# Capillary pull-down limit of a released Ge sheet

## Problem

A flat germanium sheet of thickness $t$ = 7 nm is clamped at both ends. Its faces are (001) planes and its length $L$ runs along $[110]$. Water fills the gap $g$ = 10 nm between the sheet and a rigid surface below. The upper face is dry.

**Data**

| Quantity | Value | Status |
|---|---|---|
| $C_{11}$ | 129 GPa | compiled value, Råsander 2015 |
| $C_{12}$ | 48 GPa | compiled value, Råsander 2015 |
| $C_{44}$ | 67 GPa | compiled value, Råsander 2015 |
| surface tension $\gamma$ | 0.07 N/m | assumed |
| contact angle $\theta$ on both surfaces | 30° | assumed |

**Questions**

1. Which modulus $E'$ governs the bending of this sheet?
2. What length $L_{\max}$ is the limit for resisting pull-in?
3. A sheet has $L$ = 120 nm. How far does its centre sink, and what is the capillary pressure?
4. What is the limiting gap for that length?

## Premises and signs

I count the deflection $w$ positive downwards and put $x=0$ at mid-length. My model rests on these premises:

- The sheet bends as a thin plate with small slopes. The strain across its width is zero, and so is the stress normal to its faces.
- Bending alone resists the load. I omit stretching energy and built-in axial stress.
- The load is the pressure deficit of the liquid, uniform over the sheet and set by the centre gap $g-w_0$, where $w_0=w(0)$. I omit the line force of surface tension on the sheet edges.
- The gap stays filled, $\theta<90^\circ$, and the motion is slow enough for inertia to be left out.

## Solution

### 1. Bending modulus

Let $\varepsilon$ be the strain along $[110]$. In the cube axes it has the components $\varepsilon_{11}=\varepsilon_{22}=\varepsilon_{12}=\varepsilon/2$, so the engineering shear strain is $2\varepsilon_{12}=\varepsilon$. With the normal strain $\varepsilon_{zz}$ still free, the elastic energy density is

$$U=\frac{C_{11}}{2}\left(\frac{\varepsilon^2}{2}+\varepsilon_{zz}^2\right)+C_{12}\left(\frac{\varepsilon^2}{4}+\varepsilon\,\varepsilon_{zz}\right)+\frac{C_{44}}{2}\varepsilon^2 .$$

Zero normal stress means $\partial U/\partial\varepsilon_{zz}=0$, which gives $\varepsilon_{zz}=-C_{12}\varepsilon/C_{11}$. I put this back and write $U=E'\varepsilon^2/2$:

$$E'=\frac{C_{11}+C_{12}}{2}+C_{44}-\frac{C_{12}^2}{C_{11}} .$$

With the data,

$E'$ = (129 GPa + 48 GPa)/2 + 67 GPa − (48 GPa)²/(129 GPa) = **137.6 GPa**.

### 2. Limiting length

**Stiffness.** At height $z$ from the mid-plane, a curvature $\kappa$ produces a strain of magnitude $|\kappa z|$. The bending stiffness per unit width is therefore

$$D=\int_{-t/2}^{t/2}E'z^2\,dz=\frac{E't^3}{12}.$$

Under a uniform pressure $p$ the plate obeys $D\,w''''=p$, with $w=w'=0$ at $x=\pm L/2$. The solution is

$$w(x)=\frac{p}{24D}\left(\frac{L^2}{4}-x^2\right)^2 .$$

The double zeros at $x=\pm L/2$ meet the clamping conditions, and the $x^4$ term gives the required fourth derivative. At the centre,

$$w_0=\frac{p}{24D}\left(\frac L2\right)^4=\frac{pL^4}{32E't^3}.$$

The sheet thus acts as a spring that balances the pressure $p=k w_0$, with $k=32E't^3/L^4$.

**Load.** I treat the surfaces as locally parallel at the meniscus and omit its curvature along the sheet edge. A circular meniscus of radius $r$ that spans the centre gap satisfies $g-w_0=2r\cos\theta$. Laplace's law then gives the pressure deficit

$$p=\frac{\gamma}{r}=\frac{2\gamma\cos\theta}{g-w_0}.$$

**Balance.** Equating spring and load gives

$$w_0(g-w_0)=\frac{\gamma\cos\theta\,L^4}{16E't^3}.$$

The left side has its maximum $g^2/4$ at $w_0=g/2$. An equilibrium therefore exists if

$$\boxed{L^4\le L_{\max}^4=\frac{4E't^3g^2}{\gamma\cos\theta}}$$

**Stability.** The net restoring pressure is $f(w_0)=kw_0-2\gamma\cos\theta/(g-w_0)$. At an equilibrium its slope is

$$f'(w_0)=k\,\frac{g-2w_0}{g-w_0}.$$

This is positive for $w_0<g/2$, so the shallower equilibrium is stable and the deeper one is unstable. For $L<L_{\max}$ a sheet that starts flat sinks to the shallower equilibrium and stops. At $L=L_{\max}$ the two merge, and a small further downward displacement leads to contact. For $L>L_{\max}$ the net pressure points downwards at every $w_0$ from 0 to contact, and the sheet is pulled in.

The centre deflection $w_0$ is varied in the plot of the capillary load and the spring pressure $kw_0$, with $t$ = 7 nm, $g$ = 10 nm and the tabulated elastic constants, $\gamma$ and $\theta$ held fixed. For $L$ = 120 nm the spring line crosses the load curve twice, first at the stable equilibrium and then at the unstable one. At $L_{\max}$ it only touches the curve, at $w_0=g/2$, and for $L$ = 145 nm it stays below the load throughout.

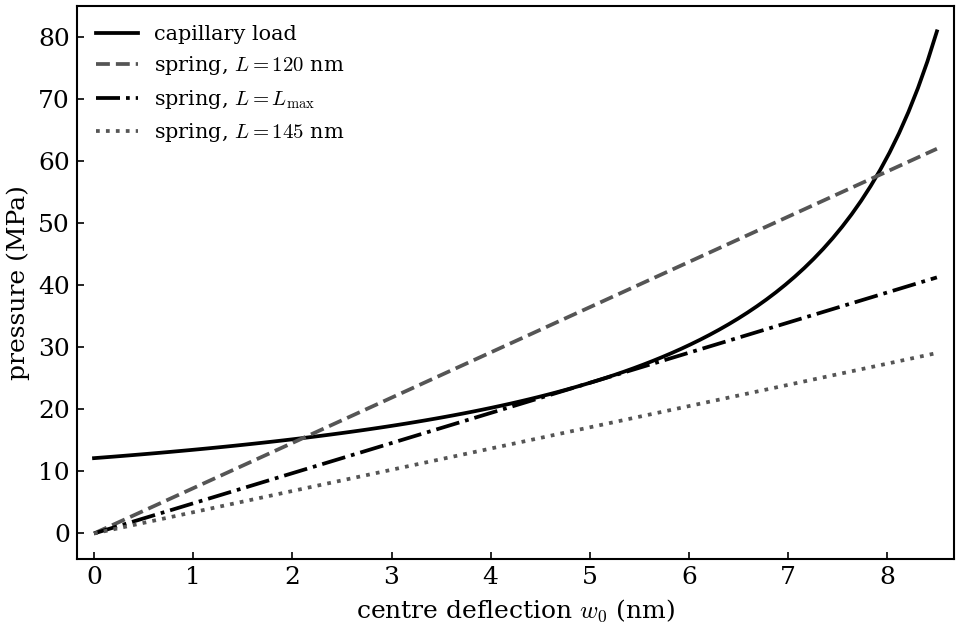

**Numbers.** Since 1 GPa nm = 1 N/m, lengths can stay in nm:

$L_{\max}^4$ = 4 × 137.6 GPa × (7 nm)³ × (10 nm)² / (0.07 N/m × 0.8660) = 3.115 × 10⁸ nm⁴.

The fourth root is **$L_{\max}$ = 133 nm**. This is the limit of the model with the assumed surface tension and contact angle.

### 3. The sheet of given length

The length 120 nm lies below the limit, so I take the stable root. With $\Lambda=(L/L_{\max})^4$, the balance becomes $w_0(g-w_0)=\Lambda g^2/4$, and

$$w_0=\frac g2\left(1-\sqrt{1-\Lambda}\right).$$

Here $\Lambda$ = (120 nm / 132.9 nm)⁴ = 0.6657. The centre sinks by

$w_0$ = (10 nm / 2) × (1 − √(1 − 0.6657)) = **2.11 nm**,

which leaves a centre gap of 7.89 nm. The capillary pressure is

$p$ = 2 × 0.07 N/m × 0.8660 / (7.891 nm) = **15.4 MPa**.

I check this against the spring. Its stiffness is

$k$ = 32 × 137.6 GPa × (7 nm)³ / (120 nm)⁴ = 7.286 MPa/nm,

and $kw_0$ = 7.286 MPa/nm × 2.109 nm = 15.4 MPa. Load and restoring pressure agree.

### 4. Limiting gap

I now hold $L$, $t$, $E'$, $\gamma$ and $\theta$ fixed and solve the limiting condition for the gap:

$$g_{\min}=L^2\sqrt{\frac{\gamma\cos\theta}{4E't^3}}=g\left(\frac{L}{L_{\max}}\right)^2 .$$

The second form uses $L_{\max}$ at the original gap $g$. It gives

$g_{\min}$ = 10 nm × (120 nm / 132.9 nm)² = **8.16 nm**.

A stable equilibrium needs a gap larger than this. The limiting length scales as $L_{\max}\propto t^{3/4}g^{1/2}$ at fixed $E'$, $\gamma$ and $\theta$. Doubling the gap therefore raises it by a factor $\sqrt2$, while doubling the thickness raises it by $2^{3/4}$.